# Focusing energy of a close-packed collision sequence

**Result.** Equal atoms stand at rest in a straight row with spacing $D$ and repel one another through the pair potential $V(r)=U_0\,e^{-r/a}$. An atom of kinetic energy $E$ leaves its site at a small angle to the row and strikes the next atom. If the collision is treated as one of hard spheres whose centres touch at the distance of closest approach of a head-on collision, the angle shrinks from one atom to the next when

$$E<E_f,\qquad E_f=2U_0\,e^{-D/(2a)} .$$

At $E=E_f$ the angle keeps its size to first order, and above $E_f$ it grows.

**Conventions and premises.**

- $E$ is the laboratory kinetic energy of the moving atom, and $V$ vanishes at infinite separation.
- Angles $\theta_n$ are magnitudes measured from the row; $\theta_0$ belongs to the first moving atom and $\theta_n$ to the atom set moving by the $n$-th collision.
- Each moving atom interacts with the next atom of its row alone, and neighbouring rows exert no force.
- The contact distance $R$ satisfies $R<D$, so that the spheres are apart before the collision.

## Problem

A model fcc metal stands in for copper, with the row along $\langle110\rangle$. Its parameters are assumed, and the results are those of the model:

| Quantity | Value |
|---|---|
| cubic lattice parameter $a_c$ (assumed) | 0.36 nm |
| potential strength $U_0$ (assumed) | 20000 eV |
| screening length $a$ (assumed) | 0.02 nm |
| lower starting energy | 20 eV |
| higher starting energy | 120 eV |
| starting angle $\theta_0$ | 5° |

Find

1. the focusing energy $E_f$;
2. the factor by which a small angle changes in one collision, at each of the two energies;
3. the angle and the energy after five collisions, for the lower starting energy;
4. the change in $E_f$ if the head-on collision is taken to start at separation $D$ instead of infinity;
5. the change in $E_f$ if $a$ is multiplied by 1.05.

## Answers

1. $E_f=$ 68.9 eV.
2. The factor is 0.675 at 20 eV, which focuses, and 1.19 at 120 eV, which defocuses.
3. The small-angle map gives 0.698°. The hard-sphere map with finite angles and energy loss gives 0.677° and 19.24 eV.
4. $E_f$ falls by 0.172 percent.
5. $E_f$ rises to 93.3 eV.

## Solution

### Contact distance

Let the moving atom have mass $m$ and speed $v$, so that $E=mv^2/2$. The struck atom has the same mass and is at rest. The centre of mass moves at $v/2$ and carries the energy $\tfrac12(m+m)(v/2)^2=E/2$. The other half, $E/2$, belongs to the relative motion.

In a head-on collision the relative velocity vanishes at closest approach. All the energy of relative motion is then potential energy:

$$U_0\,e^{-R/a}=\frac E2\quad\Longrightarrow\quad R(E)=a\ln\frac{2U_0}{E}.$$

This $R$ is the distance between the centres at contact, and hence the diameter of each equivalent hard sphere. It falls as $E$ rises. The premise $R<D$ requires $E>2U_0\,e^{-D/a}$, and $R>0$ requires $E<2U_0$.

### Direction of the struck atom

The first atom starts at its site $P$ and moves at angle $\theta_0$ to the row. The next atom waits at $Q$, with $PQ=D$. At contact the first centre is at $C$, with $CQ=R$. The impulse between smooth spheres acts along the line of centres, so the struck atom leaves along $CQ$ extended. Its angle to the row is $\theta_1$, on the opposite side from the first atom's deflection.

In the triangle $PCQ$ the angle at $P$ is $\theta_0$, the angle at $Q$ is $\theta_1$, and the angle at $C$ is $\pi-(\theta_0+\theta_1)$. The law of sines gives

$$\sin(\theta_0+\theta_1)=\frac DR\,\sin\theta_0 .$$

A contact needs $D\sin\theta_0<R$, apart from the grazing limit. At first contact the atoms are approaching, so $\psi=\theta_0+\theta_1$, the angle between the velocity and the line of centres, is acute. Therefore

$$\theta_1=\arcsin\!\left(\frac DR\sin\theta_0\right)-\theta_0 .$$

To first order in $\theta_0$,

$$\theta_1=\lambda\,\theta_0,\qquad \lambda=\frac DR-1 .$$

The angle shrinks when $\lambda<1$, that is, when $R>D/2$. Since $R(E)$ falls with energy, this condition is an upper bound on $E$. Setting $R=D/2$ in the head-on condition gives

$$E_f=2U_0\,e^{-D/(2a)} .$$

### Part 1: the focusing energy

Nearest neighbours in an fcc crystal lie along $\langle110\rangle$, half a face diagonal apart:

$$D=\frac{a_c}{\sqrt2}=\frac{0.36\ \text{nm}}{\sqrt2}=0.25456\ \text{nm}.$$

The exponent is

$$\frac{D}{2a}=\frac{0.25456\ \text{nm}}{0.0400\ \text{nm}}=6.3640,$$

and the focusing energy is

$$E_f=40000\ \text{eV}\times e^{-6.3640}=68.9\ \text{eV}.$$

The lower end of the model's energy range is $2U_0\,e^{-D/a}=$ 0.119 eV. Both starting energies lie above it and below $2U_0$.

### Part 2: one collision below and above $E_f$

At the lower energy

$$R=0.02\ \text{nm}\times\ln\frac{40000\ \text{eV}}{20\ \text{eV}}=0.1520\ \text{nm},$$

$$\lambda=\frac{0.25456\ \text{nm}}{0.1520\ \text{nm}}-1=0.675.$$

At the higher energy the same formulas give $R=$ 0.1162 nm and $\lambda=$ 1.19. The first sequence narrows at this collision, and the second widens.

### Part 3: five collisions

**Energy passed on.** Let $\mathbf n$ be the unit vector along the line of centres and $u\mathbf n$ the velocity of the struck atom. Momentum conservation for equal masses leaves the first atom with $\mathbf v-u\mathbf n$. Energy conservation then requires

$$v^2=|\mathbf v-u\mathbf n|^2+u^2\quad\Longrightarrow\quad u=v\cos\psi,$$

where the root $u=0$, which means no collision, is discarded. The struck atom receives

$$E_1=E_0\cos^2\psi .$$

The fraction lost to the sequence is $\sin^2\psi$. It is of second order in the angle, so $E$ and $\lambda$ are constant in the first-order map. After $N$ collisions that map gives

$$\theta_N=\lambda^N\theta_0 .$$

For $N=5$,

$$\theta_5=(0.67453)^5\times 5^\circ=0.698^\circ .$$

**Finite angles.** The second calculation keeps the arcsine and the factor $\cos^2\psi$, and it recomputes $R(E)$ before each collision. The energies in the table are those of this calculation.

| Collisions | Small-angle map (°) | Finite-angle map (°) | Energy (eV) |
|---|---|---|---|
| 0 | 5 | 5 | 20 |
| 1 | 3.37 | 3.39 | 19.57 |
| 2 | 2.27 | 2.28 | 19.38 |
| 3 | 1.53 | 1.52 | 19.30 |
| 4 | 1.04 | 1.02 | 19.26 |
| 5 | 0.698 | 0.677 | 19.24 |

**Check of the energy.** For small angles the fraction lost in the collision that follows $\theta_n$ is $\psi^2=(D/R)^2\theta_n^2=(1+\lambda)^2\lambda^{2n}\theta_0^2$. Summing the geometric series from $n=0$ to $N-1$ gives, to second order in $\theta_0$,

$$\frac{E_0-E_N}{E_0}=\theta_0^2\,\frac{1+\lambda}{1-\lambda}\left(1-(\lambda^N)^2\right),$$

with $\theta_0$ in radians. Here $\theta_0=$ 0.08727 rad, and the formula gives a loss of 3.84 percent after five collisions. The finite-angle map gives 3.78 percent.

### Part 4: a collision that starts at separation $D$

The two atoms already have the potential energy $V(D)$ when the first leaves its site. If $E$ is its kinetic energy there, the head-on condition becomes

$$\frac E2+U_0\,e^{-D/a}=U_0\,e^{-R/a}.$$

The contact geometry is unchanged, so the limit is still $R=D/2$. The new focusing energy is

$$E_f^{*}=2U_0\left(e^{-D/(2a)}-e^{-D/a}\right)=E_f\left(1-e^{-D/(2a)}\right).$$

With the model's parameters $E_f^{*}=$ 68.78 eV, against $E_f=$ 68.90 eV. The relative decrease is $e^{-D/(2a)}$, or 0.172 percent.

### Part 5: dependence on the potential

$E_f$ is proportional to $U_0$. Its dependence on $a$ at fixed $U_0$ and $D$ follows from the logarithmic derivative:

$$\frac{\partial\ln E_f}{\partial\ln a}=\frac{D}{2a}=6.36 .$$

A small relative change in $a$ is thus multiplied by this number in $E_f$. For the finite change to $a'=$ 0.0210 nm the full formula gives

$$E_f'=40000\ \text{eV}\times\exp\!\left(-\frac{0.25456\ \text{nm}}{0.0420\ \text{nm}}\right)=93.3\ \text{eV},$$

which is 1.35 times the value found in part 1.

Both curves rise with energy, and the one for the larger screening length crosses $\lambda=1$ at the higher energy. They show the small-angle factor $\lambda=D/R-1$ for one collision against the kinetic energy $E$, for $a=$ 0.02 nm and $a'=$ 0.0210 nm, with $U_0=$ 20000 eV and $D=$ 0.25456 nm held fixed. Between the two crossings, at $E_f$ and $E_f'$, a collision widens the angle for $a$ but narrows it for $a'$.

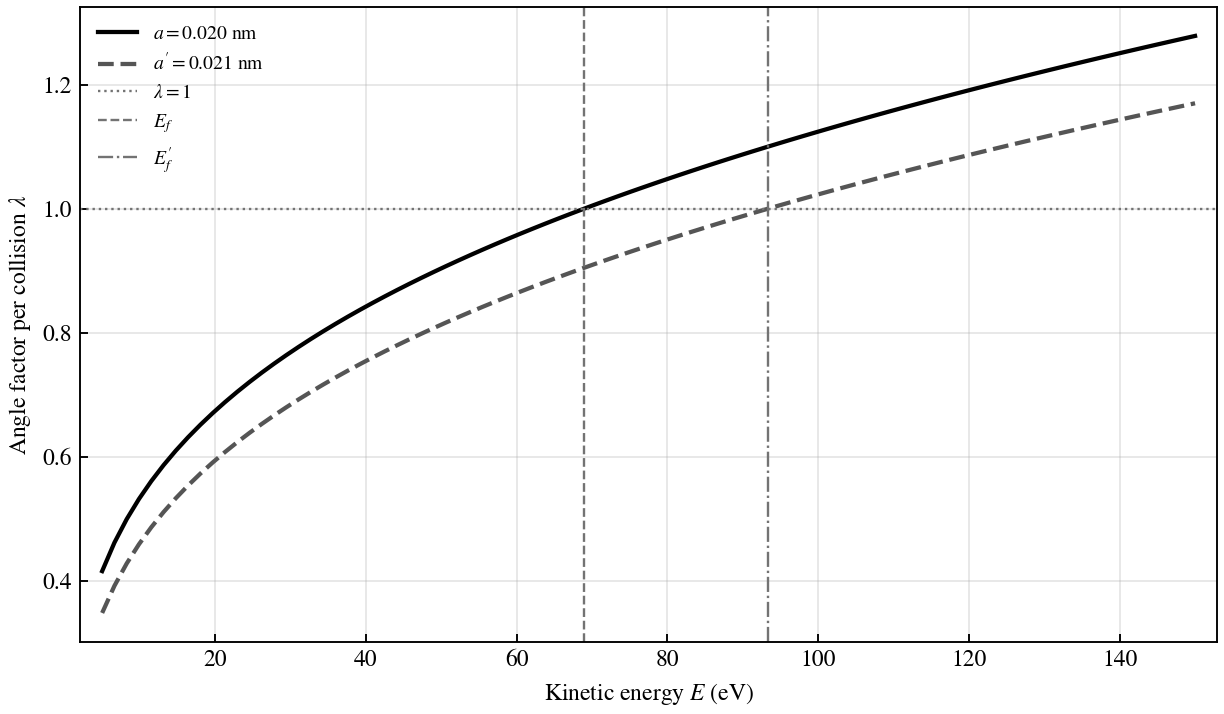

### Consequence for sputtered atoms

A Wehner spot is a maximum in the angular distribution of atoms sputtered from a single crystal. Suppose that a $\langle110\rangle$ row ends at the surface and that a sequence runs outward along it. Before any surface force acts, the last atom starts at the angle $\theta_N$ of the map. In the small-angle model, a sequence that narrows at every collision has $E<E_f$ at every collision. The focusing energy is therefore an upper bound on the energy that such a sequence can deliver to an atom emitted into a $\langle110\rangle$ spot.